Lewis-number threshold for cellular flames

THE RESULT

In the constant-density, near-equidiffusional model defined below, a flat premixed flame has a slow long-wave mode that reduces to a rigid shift as the wavenumber tends to zero. In this mode a small displacement f(z, t) obeys

  ∂f/∂t = α_eff ∂²f/∂z²,   α_eff = α[1 + Ze(Le − 1)/2].   (1)

Here z runs along the front, α is the thermal diffusivity, Le is the Lewis number of the deficient reactant and Ze is the Zeldovich number. A wrinkle of wavenumber k varies as exp(σt) with σ = −α_eff k². Long waves therefore grow when

  Ze(1 − Le) > 2,  that is,  Le < 1 − 2/Ze.   (2)

We call this growth the cellular instability. Route 1 obtains it from normal modes, and Route 2 from integral balances across a curved front. Throughout, statements about the growth or decay of wrinkles refer to the mode that starts from a rigid shift. Other modes are not treated.

THE MODEL SHARED BY BOTH ROUTES

Take rich hydrogen–air burning by the single step 2 H₂ + O₂ → 2 H₂O. With more than two H₂ per O₂, oxygen runs out first and is the deficient reactant. Its mass fraction is Y, its diffusivity is D, and Le = α/D. The fresh gas has temperature T_u and oxygen fraction Y_u. Behind a flat flame the gas has the adiabatic temperature T_b.

The premises are:

• Density, heat capacity, α and D are constant. The gas is at rest, unbounded and free of heat loss. Heat and oxygen diffuse by Fourier's and Fick's laws, without cross terms.

• Oxygen is consumed at a rate proportional to Y exp(−T_a/T), where T_a is the activation temperature. The rate is independent of the hydrogen concentration and is set to zero ahead of the reaction layer.

• Ze = T_a(T_b − T_u)/T_b² tends to infinity while T_u/T_b and ℓ = Ze(Le − 1) stay fixed. This is the near-equidiffusional limit.

Let S be the speed of the flat flame and δ = α/S its thickness. Throughout the derivations, lengths are in units of δ and times in units of δ/S. The scaled wavenumber is q = kδ and the scaled growth rate is s = σδ/S. With θ = (T − T_u)/(T_b − T_u) and y = Y/Y_u, the balances of heat and oxygen are

  ∂θ/∂t = ∇²θ + Ω,   ∂y/∂t = (1/Le)∇²y − Ω.   (3)

The same scaled rate Ω appears in both because consuming Y_u raises the temperature by T_b − T_u.

Define the excess enthalpy H = Ze(θ + y − 1), which vanishes far ahead of the flame and is taken to be of order one. Add the two equations (3) and multiply by Ze. Since Ze(1/Le − 1) tends to −ℓ, and y = 1 − θ at leading order,

  ∂H/∂t = ∇²H + ℓ∇²θ.   (4)

In the burnt gas y = 0, so θ = 1 + H/Ze. There θ = 1 at leading order, and H measures the small departure of the temperature from T_b.

Near T_b the Arrhenius factor is proportional to exp[Ze(θ − 1)], which gives Ω = Λ y exp(H − Ze y) with a constant Λ. Reaction is thus confined to a layer in which y is of order 1/Ze. Across this thin layer H has a single value H_f, and diffusion balances reaction: d²y/dn² = Ω, where n is the normal distance, increasing toward the burnt gas. Multiply by dy/dn and integrate from the burnt side, where y and its slope vanish. On the fresh side of the layer,

  (dy/dn)² = 2Λ exp(H_f) ∫₀^∞ y exp(−Ze y) dy = (2Λ/Ze²) exp(H_f).

A flat flame has H_f = 0 and, in our units, a slope of unit magnitude, so Λ = Ze²/2. The layer can now be replaced by a sheet, with Ω = 0 on either side. Marking its fresh side by − and its burnt side by +, we have

  θ = 1,   H₋ = H₊ = H_f,   (5)

  (∂θ/∂n)₋ = exp(H_f/2),   (6)

  (∂H/∂n)₊ − (∂H/∂n)₋ = ℓ(∂θ/∂n)₋.   (7)

Condition (7) is equation (4) integrated across the sheet, with ∂θ/∂n = 0 on the burnt side.

ROUTE 1: NORMAL MODES

Step 1. The flat flame.

Work in the frame of the flat flame, with fresh gas arriving from x < 0 at unit speed. Each ∂/∂t in (3) and (4) becomes ∂/∂t + ∂/∂x. The steady solution satisfying (5) to (7) is

  x < 0:  θ₀ = exp(x),  H₀ = −ℓx exp(x),
  x > 0:  θ₀ = 1,  H₀ = 0.

Step 2. The perturbed fields.

Displace the sheet to x = f = ε exp(st + iqz), with ε infinitesimal. Write θ = θ₀ + fθ₁(x) and H = H₀ + fH₁(x). With primes for d/dx,

  sθ₁ + θ₁′ = θ₁″ − q²θ₁,
  sH₁ + H₁′ = H₁″ − q²H₁ + ℓ(θ₁″ − q²θ₁).

The homogeneous solutions are exp(px) and exp(rx), where

  p = (1 + Γ)/2,   r = (1 − Γ)/2,   Γ = √[1 + 4(s + q²)],   Re Γ > 0.

For a growing mode, decay away from the sheet selects p on the fresh side and r on the burnt side. For a decaying mode we continue the same choice analytically. Hence

  x < 0:  θ₁ = a exp(px),  H₁ = (b + cx) exp(px),
  x > 0:  θ₁ = 0,  H₁ = g exp(rx).

Substitution in the equation for H₁ gives −cΓ = ℓa(p² − q²).

Step 3. Matching at the displaced sheet.

To first order in f, a field evaluated at x = f gains f times the slope of its flat profile, and ∂/∂n equals ∂/∂x. On the fresh side at x = 0, the flat profiles have θ₀′ = θ₀″ = 1, H₀′ = −ℓ and H₀″ = −2ℓ. The conditions become

  from (5):  1 + a = 0  and  b − ℓ = g,
  from (6):  1 + pa = g/2,
  from (7):  rg − (pb + c − 2ℓ) = ℓ(1 + pa).

The first three relations give a = −1, g = 1 − Γ and b = g + ℓ. Since p² − q² = p + s, we also have c = ℓ(p + s)/Γ. The last relation reduces to Γg = ℓ − c. Inserting g and c and multiplying by 2Γ gives the dispersion relation

  (Γ − 1)(2Γ² + ℓ) = 2ℓs.   (8)

Step 4. Long waves.

Equation (8) has the root s = 0 at q = 0, which is a rigid shift of the flame. To follow this root, put m = s + q². Then Γ² = 1 + 4m and Γ − 1 = 2m − 2m² + O(m³), so that

  4m + (12 − 2ℓ)m² + 2ℓq² = O(m³).

The coefficient of m is nonzero, so by the implicit function theorem a single branch passes through the origin. Its leading term is m = −ℓq²/2, and one iteration gives

  s = −(1 + ℓ/2)q² − [ℓ²(6 − ℓ)/8]q⁴ + O(q⁶).   (9)

Restoring units with Sδ = α, the first term is σ = −α(1 + ℓ/2)k², which is the content of (1). It is positive for ℓ < −2, which is (2). At ℓ = −2 the leading term is s = −4q⁴, so long waves on this branch still decay at the threshold itself.

Step 5. The band of growing waves.

For ℓ < 0, equation (8) and the definition of Γ give the branch in parametric form:

  s = (Γ − 1)(2Γ² + ℓ)/(2ℓ),   q² = (Γ − 1)²/4 − Γ²(Γ − 1)/ℓ.

As Γ rises from 1, q² rises monotonically from zero, and s is positive while Γ² < −ℓ/2. Such values of Γ exist when ℓ < −2. At the end of this interval s = 0 and Γ² = 1 + 4q², so the growing waves fill the band

  0 < q < q_c,   q_c² = −(ℓ + 2)/8.   (10)

ROUTE 2: BALANCES ACROSS A CURVED FRONT

This route starts again from (3) to (7). It finds the speed of a gently curved front and then converts that speed into an equation of motion.

Step 1. Coordinates attached to the sheet.

Let the sheet lie at n = 0 and advance into the fresh gas with local normal speed V. Let κ be the sum of its principal curvatures, positive where the burnt region bulges into the fresh gas. At the sheet ∂n/∂t = V and ∇²n = −κ. For example, a burnt sphere of radius R has n equal to R minus the distance from its centre, and κ = 2/R.

Take κ to be small and the profiles to be quasi-steady: they depend on position along the sheet and on time through the local curvature, and their derivatives in those directions at fixed n are dropped. To first order in κ,

  ∂/∂t → V d/dn,   ∇² → d²/dn² − κ d/dn.

Write U = V + κ and let primes now denote d/dn. The heat equation ahead of the sheet and the enthalpy equation (4) become

  Uθ′ = θ″,   (11)

  UH′ = H″ + ℓ(θ″ − κθ′).   (12)

Step 2. The heat balance.

Integrate (11) from the far fresh gas to the sheet. Over this range θ rises from 0 to 1, so the slope at the sheet is θ′₋ = U. The reaction layer supplies the slope (6), and therefore

  U = exp(H_f/2).   (13)

Step 3. The enthalpy balance.

In the burnt gas (12) reduces to UH′ = H″, whose solutions are a constant and exp(Un). We exclude the growing exponential, which leaves H = H_f and H′₊ = 0.

Now integrate (12) from the far fresh gas to the fresh side of the sheet:

  UH_f = H′₋ + ℓθ′₋ − ℓκ.

By (7), the first two terms on the right add up to H′₊, which is zero. Hence

  UH_f = −ℓκ.   (14)

To first order H_f = −ℓκ, so the temperature T_f of the sheet is

  T_f = T_b − (T_b − T_u)(Le − 1)κ.   (15)

A bulge into the fresh gas is thus hotter than the flat flame if Le < 1, when oxygen diffuses toward it faster than heat diffuses away. It is cooler if Le > 1.

Step 4. The local speed.

Eliminating H_f between (13) and (14) gives U ln U = −ℓκ/2. The solution that equals 1 for a flat front is U = 1 − ℓκ/2 to first order. Since V = U − κ,

  V = 1 − (1 + ℓ/2)κ.   (16)

The term 1 in the bracket comes from the curvature term of the Laplacian: heat spreading out ahead of a bulge slows it even at Le = 1. The term ℓ/2 comes from the change of reaction rate with the sheet temperature.

Step 5. The motion of the front.

Describe the sheet by x = f(z, t) in the frame of the flat flame, with fresh gas at x < f arriving at unit speed. With f_z = ∂f/∂z, geometry gives

  V = (1 − ∂f/∂t)/√(1 + f_z²),   κ = (∂²f/∂z²)/(1 + f_z²)^(3/2).

For small slopes these reduce to V = 1 − ∂f/∂t and κ = ∂²f/∂z². Substitution in (16) yields

  ∂f/∂t = (1 + ℓ/2) ∂²f/∂z².

The unit of diffusivity is Sδ = α, so this is (1). For ℓ < −2 a bulge travels faster than the flat flame and draws further ahead, which is criterion (2).

WHAT EACH ROUTE ASSUMES

Both routes use the three model premises and the sheet conditions (5) to (7). Their agreement checks the step from that model to (1), and both results hold under those premises.

Route 1 assumes an infinitesimal amplitude, an exponential dependence on time and the stated choice of spatial roots. It keeps the time derivatives and the diffusion along the front, so (8) and (10) need no restriction to small q. The long-wave assumption enters at (9), together with the choice of the branch that starts from a rigid shift.

Route 2 assumes radii of curvature large compared with δ, quasi-steady profiles and no exponential growth of H into the burnt gas. It needs no sinusoidal shape, and small slopes are first required in its Step 5. For a small wrinkle the profiles change by an amount proportional to κ, so the dropped derivatives are of order q²κ and sκ. The result has s of order q², which makes both terms of order q²κ, consistent with keeping the terms of order κ. This route determines the q² term of (9).

The routes also agree on the sheet enthalpy. Route 1 gives H_f = (1 − Γ)f, which is ℓq²f for long waves. Route 2 gives H_f = −ℓκ with κ = −q²f, which is the same value.

A MODEL RICH HYDROGEN–AIR MIXTURE

Consider a model mixture standing for hydrogen-rich process exhaust mixed with air. Assume α = 1.2 cm²/s, an oxygen diffusivity D = 0.8 cm²/s, S = 2 m/s, Ze = 8 and T_b − T_u = 1400 K. We evaluate the limit formulas at these values, so the results belong to the model.

The flame thickness is δ = 0.0600 mm, and the threshold (2) lies at Le = 0.75. The oxygen Lewis number is Le = 1.50, above the threshold, and α_eff = 3.60 cm²/s. A wrinkle of wavelength 5 mm decays by a factor e in 1.76 ms. By (15) and (16), a cylindrical bulge of radius 3 mm is 14 K cooler than the flat flame and advances at 1.88 m/s.

The table keeps α, S, Ze and the wavelength fixed and adds three assumed Lewis numbers for comparison.

  Le      ℓ       α_eff/α    σ from (1), s⁻¹    σ from (8), s⁻¹
  1.50    4.0     3.00       −568               −573
  1.00    0     1.00       −189               −189
  0.80    -1.6    0.20       −37.9              −40.4
  0.60    -3.2    -0.60      114                102

In the third row Le < 1 and a bulge is hotter than the flat flame, yet the wrinkle decays because Ze(1 − Le) is below 2. In the fourth row (2) is met, and by (10) wavelengths longer than 2πδ/q_c = 0.973 mm grow. For the model rich mixture, in which oxygen diffuses more slowly than heat, α_eff exceeds α and long wrinkles flatten faster than they would at Le = 1.

Step 5 of Route 1 gives the band of growing waves, which the figure shows by plotting s from (8) against q at Ze = 8. At Le = 0.80 and at the threshold Le = 0.75 every wrinkle decays, while at Le = 0.60 the growth rate passes through a maximum and returns to zero at q_c = 0.387. The long-wave law (1), drawn for Le = 0.60, is still close to (8) at the wavelength of the table, q = 0.075, but it overestimates the growth of shorter waves and misses the end of the band.

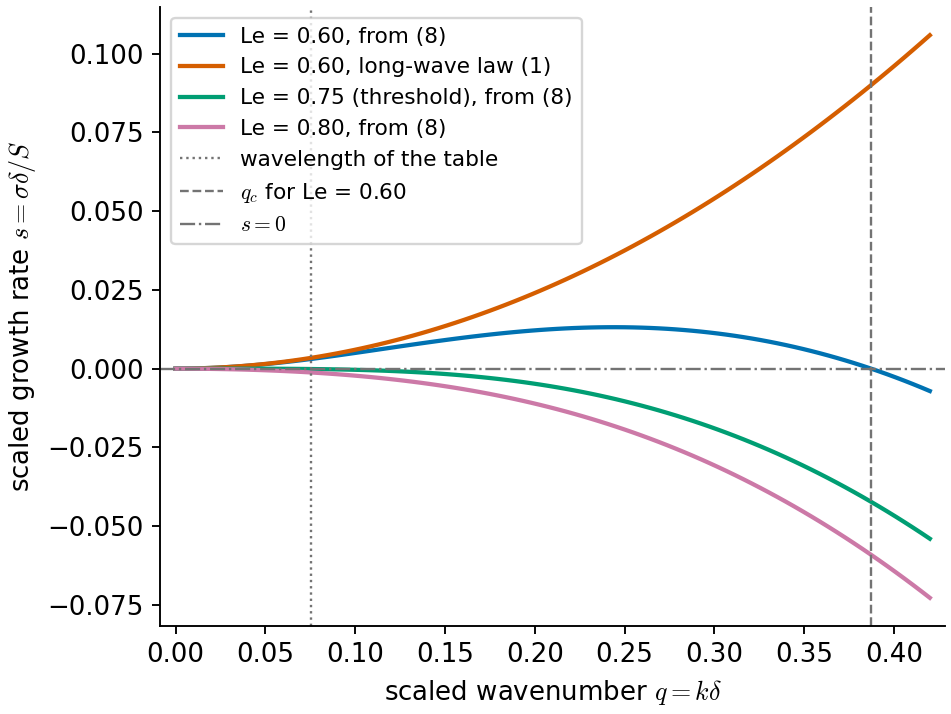

